# Sturm comparison, separation and the spacing of zeros

## Premises

I work with the equation

$$u''+Q(x)\,u=0 \tag{1}$$

on an interval $I$ of the real line, with $Q$ real and continuous. By a solution I mean a real, twice continuously differentiable function that satisfies (1) and is not identically zero. I use the existence and uniqueness theorem for linear equations with continuous coefficients: the values of $u$ and $u'$ at one point fix $u$ on all of $I$.

Two facts about zeros follow. First, every zero is simple, because $u=u'=0$ at one point would force $u\equiv0$. Second, zeros cannot accumulate at a point $x_*$ of $I$. If they did, continuity would give $u(x_*)=0$, and the difference quotients along the sequence of zeros would give $u'(x_*)=0$, against the first fact. By the Bolzano–Weierstrass theorem, each closed bounded subinterval therefore holds finitely many zeros.

I call $a<b$ consecutive zeros if $u(a)=u(b)=0$ and $u$ has no zero in $(a,b)$. By the intermediate value theorem $u$ keeps one sign there. Since $-u$ is also a solution, I may take that sign positive, and the simplicity of the zeros then gives $u'(a)>0$ and $u'(b)<0$.

## The Wronskian identity

Let $u$ and $v$ be solutions of two equations of type (1),

$$u''+Q_1u=0,\qquad v''+Q_2v=0. \tag{2}$$

My convention for the Wronskian is $W=u'v-uv'$. When I differentiate, the terms $u'v'$ cancel, and (2) removes the second derivatives:

$$W'=u''v-uv''=(Q_2-Q_1)\,uv. \tag{3}$$

I integrate (3) between consecutive zeros $a<b$ of $u$. The term $uv'$ vanishes at both ends, which leaves

$$u'(b)\,v(b)-u'(a)\,v(a)=\int_a^b (Q_2-Q_1)\,uv\,dx. \tag{4}$$

## The comparison theorem

**Statement.** Let $a<b$ be consecutive zeros of $u$, and let $Q_2\ge Q_1$ on $[a,b]$. Then either $v$ has a zero in the open interval $(a,b)$, or $Q_2\equiv Q_1$ on $[a,b]$ and $v$ is a constant multiple of $u$ there.

**Proof.** I suppose that $v$ has no zero in $(a,b)$ and choose the signs so that $u>0$ and $v>0$ on that interval. By continuity $v(a)\ge0$ and $v(b)\ge0$. With $u'(b)<0$ and $u'(a)>0$, each of the two terms $u'(b)v(b)$ and $-u'(a)v(a)$ on the left of (4) is at most zero. The integrand on the right is nonnegative. Both sides must therefore vanish.

On the left this requires $v(a)=v(b)=0$. On the right, a continuous nonnegative integrand with zero integral vanishes identically. Since $uv>0$ inside the interval, $Q_2=Q_1$ there, and by continuity at the ends as well. The function $v-[v'(a)/u'(a)]\,u$ now obeys the common equation on $[a,b]$ and has zero value and zero slope at $a$. By uniqueness it vanishes on $[a,b]$, which is the second alternative. ∎

I record two consequences. If $Q_2>Q_1$ at even one point of $[a,b]$, the second alternative is excluded, and $v$ vanishes strictly between $a$ and $b$. In either alternative $v$ has a zero in the half-open interval $(a,b]$, because a multiple of $u$ vanishes at $b$.

## The separation theorem

**Statement.** Two linearly independent solutions $u$ and $v$ of (1) have no common zero, and between consecutive zeros of either lies one zero of the other and no more. Their zeros thus interlace.

**Proof.** With $Q_1=Q_2=Q$, equation (3) makes $W$ constant. If $W$ were zero, the vectors $(u,u')$ and $(v,v')$ would be parallel at a point, and uniqueness would make $v$ a multiple of $u$ on $I$. Hence $W\ne0$. A common zero would give $W=0$, so there is none.

Now let $a<b$ be consecutive zeros of $u$. The second alternative of the comparison theorem would make $a$ a common zero, so $v$ has a zero in $(a,b)$. If it had more than one, two of them would be consecutive zeros of $v$. The same argument with $u$ and $v$ exchanged would put a zero of $u$ between these two, inside $(a,b)$, against the choice of $a$ and $b$. ∎

## Bounds on the spacing

**Statement.** Let $a<b$ be consecutive zeros of a solution $u$ of (1), and let $m^2\le Q\le M^2$ on $[a,b]$, with constants $0<m\le M$. Then

$$\boxed{\;\frac{\pi}{M}\le b-a\le\frac{\pi}{m}\;} \tag{5}$$

and both inequalities are strict unless $Q$ is constant on $[a,b]$.

**Lower bound.** I take $Q_1=Q$, $Q_2=M^2$ and $v=\sin M(x-a)$. The comparison theorem gives $v$ a zero in $(a,b]$. The first zero of $v$ beyond $a$ is $a+\pi/M$, so $a+\pi/M\le b$. In the case of equality $v$ has no zero in $(a,b)$, and the second alternative gives $Q\equiv M^2$.

**Upper bound.** I reverse the roles and take $Q_1=m^2$ and $Q_2=Q$. The solution $\sin m(x-a)$ of the first equation has the consecutive zeros $a$ and $a+\pi/m$. If $b>a+\pi/m$, the comparison theorem applies between these points and gives $u$ a zero in $(a,a+\pi/m]$. That zero lies inside $(a,b)$, a contradiction. In the case of equality $u$ has no zero strictly between the two zeros of the sine, and the second alternative gives $Q\equiv m^2$. ∎

The same comparison proves that zeros exist. If $Q\ge m^2$ on some interval $[c,c+\pi/m]$ within $I$, comparison with $\sin m(x-c)$ gives every solution of (1) a zero in that interval.

## The zeros of the Airy function

The Airy function $\mathrm{Ai}(s)$ is the solution of $A''=sA$ that tends to zero, together with its derivative, as $s\to+\infty$; solutions independent of it are unbounded in that limit. The function $y(x)=\mathrm{Ai}(-x)$ obeys

$$y''+x\,y=0, \tag{6}$$

which is (1) with $Q=x$.

I first exclude zeros with $x\le0$. Integrating $(AA')'=A'^2+sA^2$ for $A=\mathrm{Ai}$ gives

$$-\mathrm{Ai}(s_0)\,\mathrm{Ai}'(s_0)=\int_{s_0}^\infty\left(\mathrm{Ai}'^2+s\,\mathrm{Ai}^2\right)ds.$$

For $s_0\ge0$ the right side is positive, so $\mathrm{Ai}(s_0)\ne0$. For $x\ge1$, on the other hand, $Q\ge1$, and every closed interval of length $\pi$ there contains a zero. The zeros of $y$ therefore form an unbounded sequence $0<x_1<x_2<\dots$, whose spacings I write as $d_k=x_{k+1}-x_k$.

On $[x_k,x_{k+1}]$ the coefficient is not constant and lies between $x_k$ and $x_{k+1}$. Equation (5) gives

$$\frac{\pi}{\sqrt{x_{k+1}}}<d_k<\frac{\pi}{\sqrt{x_k}}. \tag{7}$$

Applied to two neighbouring intervals, this yields $d_{k+1}<\pi/\sqrt{x_{k+1}}<d_k$. The spacings decrease strictly, and they tend to zero because $x_k\to\infty$.

I obtain a second pair of bounds by changing variables before applying (5). For $x>0$ I put $\xi=\tfrac23x^{3/2}$ and $y=x^{-1/4}w(\xi)$. With $d\xi/dx=x^{1/2}$, and subscripts for derivatives in $\xi$,

$$y'=x^{1/4}w_\xi-\tfrac14x^{-5/4}w,\qquad y''=x^{3/4}w_{\xi\xi}+\tfrac{5}{16}x^{-9/4}w,$$

where the two terms $\pm\tfrac14x^{-3/4}w_\xi$ have cancelled in $y''$. I insert this in (6), divide by $x^{3/4}$ and use $x^3=\tfrac94\xi^2$:

$$w_{\xi\xi}+\left(1+\frac{5}{36\,\xi^2}\right)w=0. \tag{8}$$

The zeros of $w$ are $\xi_k=\tfrac23x_k^{3/2}$. Between $\xi_k$ and $\xi_{k+1}$ the coefficient in (8) is not constant and lies between $1$ and $M_k^2=1+5/(16x_k^3)$. Equation (5) now gives $\pi/M_k<\xi_{k+1}-\xi_k<\pi$, or in the original variable

$$\left(x_k^{3/2}+\frac{3\pi}{2M_k}\right)^{2/3}-x_k<d_k<\left(x_k^{3/2}+\frac{3\pi}{2}\right)^{2/3}-x_k. \tag{9}$$

Since $M_k\to1$, the differences $\xi_{k+1}-\xi_k$ tend to $\pi$, and so does their running mean. Hence $\xi_k/k\to\pi$, which means $x_k\sim(3\pi k/2)^{2/3}$ as $k\to\infty$.

## Illustration: nodes in a triangular Si inversion layer

My model is one electron in a parabolic band, with mass $m_z$ along the depth $z$. The oxide is an impenetrable wall at $z=0$, and the potential energy is $eFz$ for all $z>0$, with $e$ the elementary charge. I fix the uniform field by Gauss's law as $F=eN/(\varepsilon_r\varepsilon_0)$, where $N$ is the number of elementary charges per unit gate area, and I leave screening by the electrons out of the model. The envelope function obeys

$$-\frac{\hbar^2}{2m_z}\frac{d^2\psi}{dz^2}+eFz\,\psi=E\psi,\qquad \psi(0)=0,\qquad \psi(\infty)=0. \tag{10}$$

I define $\ell=[\hbar^2/(2m_zeF)]^{1/3}$ and $E_0=eF\ell$. The substitution $x=E/E_0-z/\ell$ turns (10) into (6), and decay at large depth selects $\psi\propto\mathrm{Ai}(-x)$. The wall requires $E/E_0$ to be a zero of $y$. The levels, and the zeros of the $n$th state, are therefore

$$E_n=E_0x_n,\qquad z_k=\ell\,(x_n-x_k),\quad k=1,\dots,n. \tag{11}$$

Here $z_n=0$ is the wall, so the state has $n-1$ interior nodes. Neighbouring zeros are a distance $z_k-z_{k+1}=\ell d_k$ apart, which (7) and (9) bound after multiplication by $\ell$.

I take $N$ = 10¹² cm$^{-2}$, the compiled static dielectric constant of Si, $\varepsilon_r$ = 11.7 (Ioffe Institute), and an assumed mass $m_z$ of 0.9 free-electron masses. The results rest on this assumed mass and are those of the model. The field is $F$ = 155 kV/cm, and the scales are $\ell$ = 1.40 nm and $E_0$ = 21.6 meV.

Solving $\mathrm{Ai}(-x)=0$ numerically, I find the first four zeros at 2.3381, 4.0879, 5.5206 and 6.7867. By (11) the state $n=4$ has the energy $E_4$ = 147 meV. Its interior nodes lie at $z_3$ = 1.77 nm, $z_2$ = 3.78 nm and $z_1$ = 6.22 nm. The table gives the spacings and their bounds in nm, in order of increasing depth.

| Interval | Lower, (7) | Lower, (9) | Spacing $\ell d_k$ | Upper, (9) | Upper, (7) |
|---|---|---|---|---|---|
| wall to $z_3$ | 1.6869 | 1.7707 | 1.7711 | 1.7723 | 1.8704 |
| $z_3$ to $z_2$ | 1.8704 | 2.0024 | 2.0040 | 2.0066 | 2.1735 |
| $z_2$ to $z_1$ | 2.1735 | 2.4319 | 2.4477 | 2.4580 | 2.8740 |

Each spacing lies strictly inside both pairs of bounds, and in all three rows the pair from (9) lies inside the pair from (7). The spacing grows with depth, from 1.77 nm next to the wall to 2.45 nm between the two deepest nodes, as the inequality $d_{k+1}<d_k$ requires.

The two curves from (9) almost coincide, and they close in on the spacings $d_k$ as $x_k$ grows: their gap falls from 0.019 at $x_1$ to 0.0011 at $x_3$, while the pair from (7) is still 0.13 apart there. I plot the spacings and bounds in units of $\ell$, so that they do not depend on the field or the mass, and treat $x_k$ as a continuous variable for the curves. The lower bound from (7) needs the next zero $x_{k+1}$, so I show it only at the three zeros.

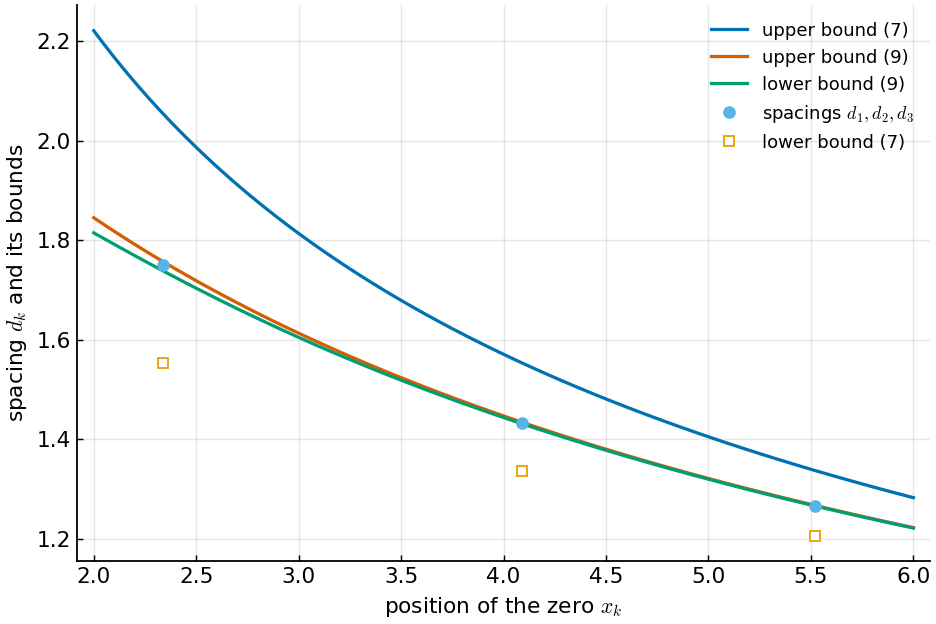

